# The Mandelstam–Tamm relation and the quantum speed limit

An electron sits in the ground state of a gate-defined well, and the gates suddenly shift the well sideways. How soon can the electron's state become distinguishable from the one it started in? The energy spread of the state sets a lower bound on that time. The derivation has two stages: a bound on how fast any mean value can change, then its application to the probability of still finding the initial state.

## Premises and conventions

1. The Hamiltonian $H$ is self-adjoint and does not depend on time for $t\ge 0$.
2. The state $\psi(t)=e^{-iHt/\hbar}\psi(0)$ is normalised, and $\psi(0)$ lies in the domain of $H$. Hence $i\hbar\,d\psi/dt=H\psi$ at every $t\ge0$.
3. The observable $A$ is self-adjoint, bounded and has no explicit time dependence.

The inner product $\langle\phi|\chi\rangle$ is linear in its second argument. Mean values are $\langle A\rangle=\langle\psi|A\psi\rangle$. The standard deviations are norms of vectors:

$$\Delta A=\|(A-\langle A\rangle)\psi\|,\qquad \Delta E=\|(H-\langle H\rangle)\psi\|.$$

The evolution operator commutes with $H$ and preserves norms. Therefore $\langle H\rangle$ and $\|H\psi\|$ are constant in time, and so is $\Delta E=\sqrt{\|H\psi\|^2-\langle H\rangle^2}$. We take $\Delta E>0$. If $\Delta E=0$, the state is an energy eigenstate, acquires a phase factor and never becomes orthogonal to itself.

## Stage 1: how fast a mean value can change

**Step 1: differentiate the mean.** Since $A$ is bounded and self-adjoint, the product rule gives

$$\frac{d\langle A\rangle}{dt}=2\,\mathrm{Re}\left\langle A\psi\,\middle|\,\frac{d\psi}{dt}\right\rangle
=2\,\mathrm{Re}\left(-\frac{i}{\hbar}\langle A\psi|H\psi\rangle\right).$$

For any complex $z$, $\mathrm{Re}(-iz)=\mathrm{Im}\,z$. Thus

$$\frac{d\langle A\rangle}{dt}=\frac{2}{\hbar}\,\mathrm{Im}\langle A\psi|H\psi\rangle. \tag{1}$$

**Step 2: subtract the means.** Expanding the shifted inner product gives

$$\langle (A-\langle A\rangle)\psi|(H-\langle H\rangle)\psi\rangle
=\langle A\psi|H\psi\rangle-\langle A\rangle\langle H\rangle.$$

The subtracted product is real, so both inner products have the same imaginary part.

**Step 3: apply the Cauchy–Schwarz inequality.** The magnitude of an imaginary part is at most the magnitude of the complex number, which is at most the product of the two norms. Equation (1) becomes

$$\left|\frac{d\langle A\rangle}{dt}\right|\le\frac{2}{\hbar}\,\Delta A\,\Delta E. \tag{2}$$

Wherever the derivative is nonzero, define

$$\tau_A=\frac{\Delta A}{|d\langle A\rangle/dt|}.$$

This is the time in which the mean would move by one standard deviation if it kept its present rate. Rearranging (2) gives the **Mandelstam–Tamm relation**:

$$\boxed{\tau_A\,\Delta E\ge\frac{\hbar}{2}} \tag{3}$$

For an unbounded $A$, Steps 2 and 3 apply unchanged at any time when $\psi(t)$ lies in the domain of $A$ and (1) holds.

## Stage 2: how fast a state can leave itself

**Step 4: choose the projector.** Let $P=|\psi(0)\rangle\langle\psi(0)|$. It is bounded, self-adjoint and independent of time. Its mean is the survival probability

$$p(t)=\langle P\rangle=|\langle\psi(0)|\psi(t)\rangle|^2.$$

Because $P^2=P$, its variance is $\langle P^2\rangle-\langle P\rangle^2=p-p^2$. Inequality (2) then reads

$$\left|\frac{dp}{dt}\right|\le\frac{2\Delta E}{\hbar}\sqrt{p(1-p)}. \tag{4}$$

**Step 5: turn the probability into an angle.** Define $\theta(t)=\arccos\sqrt{p(t)}$, with $0\le\theta\le\pi/2$. Then $\theta(0)=0$, and $\theta=\pi/2$ means orthogonality. Where $0<p<1$, the chain rule gives

$$\frac{d\theta}{dt}=-\frac{1}{2\sqrt{p(1-p)}}\frac{dp}{dt},
\qquad\text{so}\qquad
\left|\frac{d\theta}{dt}\right|\le\frac{\Delta E}{\hbar}. \tag{5}$$

**Step 6: integrate the rate, with care at the endpoints.** The derivative formula does not cover $p=1$ or $p=0$, and the evolution starts at $p=1$. We show that nevertheless

$$\theta(t)\le\frac{\Delta E\,t}{\hbar}\qquad\text{for every }t\ge0. \tag{6}$$

If $p(t)=1$, then $\theta(t)=0$ and (6) holds. Otherwise, let $s$ be the last time before $t$ at which $p=1$. It exists because $p$ is continuous and $p(0)=1$. Two cases remain.

- *No zero of $p$ lies strictly between $s$ and $t$.* Then $0<p<1$ on that open interval. The mean value theorem and (5) give $\theta(t)-\theta(s)\le\Delta E(t-s)/\hbar$. Since $\theta(s)=0$ and $s\ge0$, (6) follows.
- *A zero does lie between them.* Let $u$ be the first one. The first case applied up to $u$ gives $\pi/2=\theta(u)\le\Delta E\,u/\hbar$. Since $u<t$ and $\theta(t)\le\pi/2$, (6) follows again.

**Step 7: return to the overlap.** The cosine decreases on $[0,\pi/2]$. As long as the right side of (6) stays in that interval, taking cosines reverses the inequality:

$$\boxed{|\langle\psi(0)|\psi(t)\rangle|\ge\cos\frac{\Delta E\,t}{\hbar},
\qquad 0\le t\le\frac{\pi\hbar}{2\Delta E}} \tag{7}$$

Orthogonality requires $\theta=\pi/2$. By (6), it therefore requires

$$\boxed{t\ge t_\perp=\frac{\pi\hbar}{2\Delta E}} \tag{8}$$

More generally, an overlap magnitude $f$ between 0 and 1 requires

$$t\ge\frac{\hbar\arccos f}{\Delta E}. \tag{9}$$

**The bound can be reached.** Take two states with equal energies, set to zero, and a real coupling $J>0$:

$$H=J\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad \psi(0)=\begin{pmatrix}1\\0\end{pmatrix}.$$

Here $\langle H\rangle=0$ and $H^2=J^2$, so $\Delta E=J$. Expanding the exponential with $H^2=J^2$ gives the overlap $\cos(Jt/\hbar)$. This equals the right side of (7), and orthogonality occurs exactly at $t_\perp$. No larger constant can replace $\pi/2$ in (8) under the stated premises.

## Illustration: an electron in a suddenly displaced well

Consider a one-dimensional, single-electron model of a gate-defined semiconductor quantum dot. The well is parabolic, with angular frequency $\omega$ and effective mass $m$. For $t<0$ its centre is at $x=d$, and the electron is in its ground state. At $t=0$ the centre jumps to $x=0$ without a change of shape. The jump is taken as instantaneous, so the wave function is unchanged across it:

$$\psi(x,0)=\frac{1}{(\pi x_0^2)^{1/4}}\exp\left[-\frac{(x-d)^2}{2x_0^2}\right],\qquad x_0=\sqrt{\frac{\hbar}{m\omega}}.$$

**Energy spread.** The relevant $H$ is that of the new well, which governs $t\ge0$. Use the lowering operator

$$a=\frac{1}{\sqrt2}\left(\frac{x}{x_0}+x_0\frac{d}{dx}\right),\qquad
H=\hbar\omega\left(a^\dagger a+\frac12\right),\qquad [a,a^\dagger]=1.$$

Differentiating the Gaussian gives $a\psi(0)=\beta\psi(0)$ with $\beta=d/(\sqrt2\,x_0)$. Hence $\langle a^\dagger a\rangle=\beta^2$, and

$$\langle(a^\dagger a)^2\rangle=\|a^\dagger a\psi\|^2=\beta^2\langle aa^\dagger\rangle=\beta^2(\beta^2+1).$$

The variance of $a^\dagger a$ is therefore $\beta^2$, and

$$\Delta E=\hbar\omega\beta=\frac{\hbar\omega d}{\sqrt2\,x_0}. \tag{10}$$

At fixed $m$ and $\omega$, doubling the displacement doubles $\Delta E$ and halves $t_\perp$.

**Actual overlap.** Let $c_n$ be the amplitude of $\psi(0)$ in level $n$ of the new well. Projecting $a\psi(0)=\beta\psi(0)$ onto that level gives $\sqrt{n+1}\,c_{n+1}=\beta c_n$. With normalisation, $|c_n|^2=e^{-\beta^2}\beta^{2n}/n!$. Each level acquires the phase $e^{-i(n+1/2)\omega t}$, so summing the exponential series yields

$$|\langle\psi(0)|\psi(t)\rangle|
=\left|\sum_{n=0}^{\infty}|c_n|^2e^{-in\omega t}\right|
=e^{-\beta^2(1-\cos\omega t)}. \tag{11}$$

This is positive at every time. The displaced electron never becomes exactly orthogonal to its initial state. Its smallest overlap, $e^{-2\beta^2}$, occurs at $\omega t=\pi$.

For a target overlap $f$ with $e^{-2\beta^2}\le f\le1$, solving (11) for the first arrival gives

$$t_f=\frac{1}{\omega}\arccos\left(1-\frac{\ln(1/f)}{\beta^2}\right). \tag{12}$$

**Numbers.** The model uses an assumed effective mass of 0.2 free-electron masses and an assumed level spacing $\hbar\omega$ of 2 meV. The well is displaced by 30 nm, and the target overlap is $f=$ 0.5. All results below belong to this model.

| Quantity | Value |
|---|---|
| Oscillator length $x_0$ | 13.8 nm |
| Dimensionless displacement $\beta$ | 1.54 |
| Energy spread $\Delta E$, from (10) | 3.07 meV |
| Orthogonality limit $t_\perp$, from (8) | 336 fs |
| Earliest time allowed for the target overlap, from (9) | 224 fs |
| Actual first arrival at the target overlap, from (12) | 259 fs |
| Actual overlap at $t_\perp$, from (11) | 0.323 |
| Smallest overlap at any time | 0.00888 |

The electron reaches the target overlap after 1.15 times the minimum time allowed by its energy spread. At $t_\perp$, the bound (7) permits zero overlap, but the actual overlap is still 0.323. The speed limit thus states when orthogonality first becomes permissible; it does not promise that orthogonality will occur.

The plot below compares the actual overlap (11) with the lower bound (7), continued as zero after $t_\perp$, for a displacement of 30 nm, a level spacing of 2 meV and an effective mass of 0.2 free-electron masses. The two curves start out together and then separate, so the electron crosses the target overlap later than the bound does. At $t_\perp$ the bound reaches zero, while the actual overlap is still well above it.

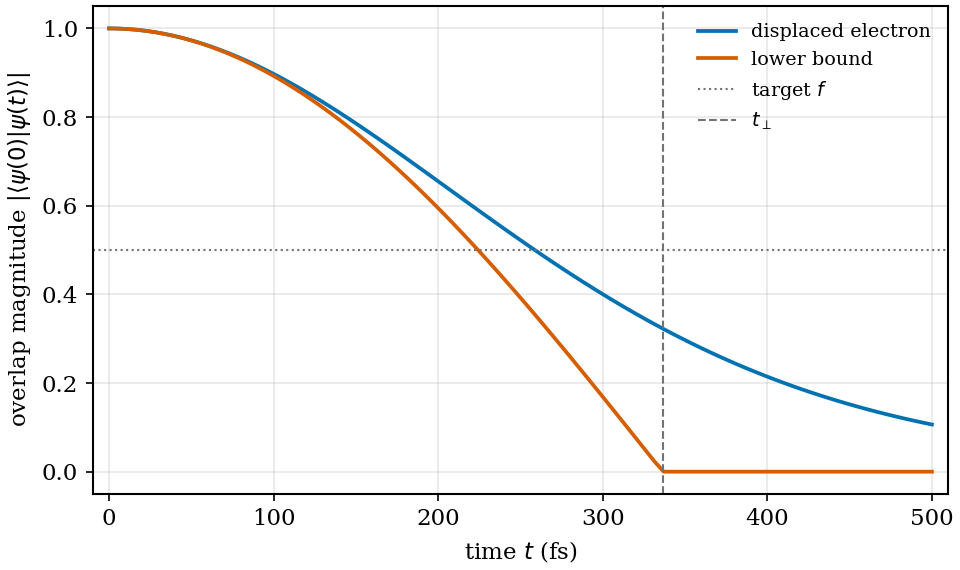

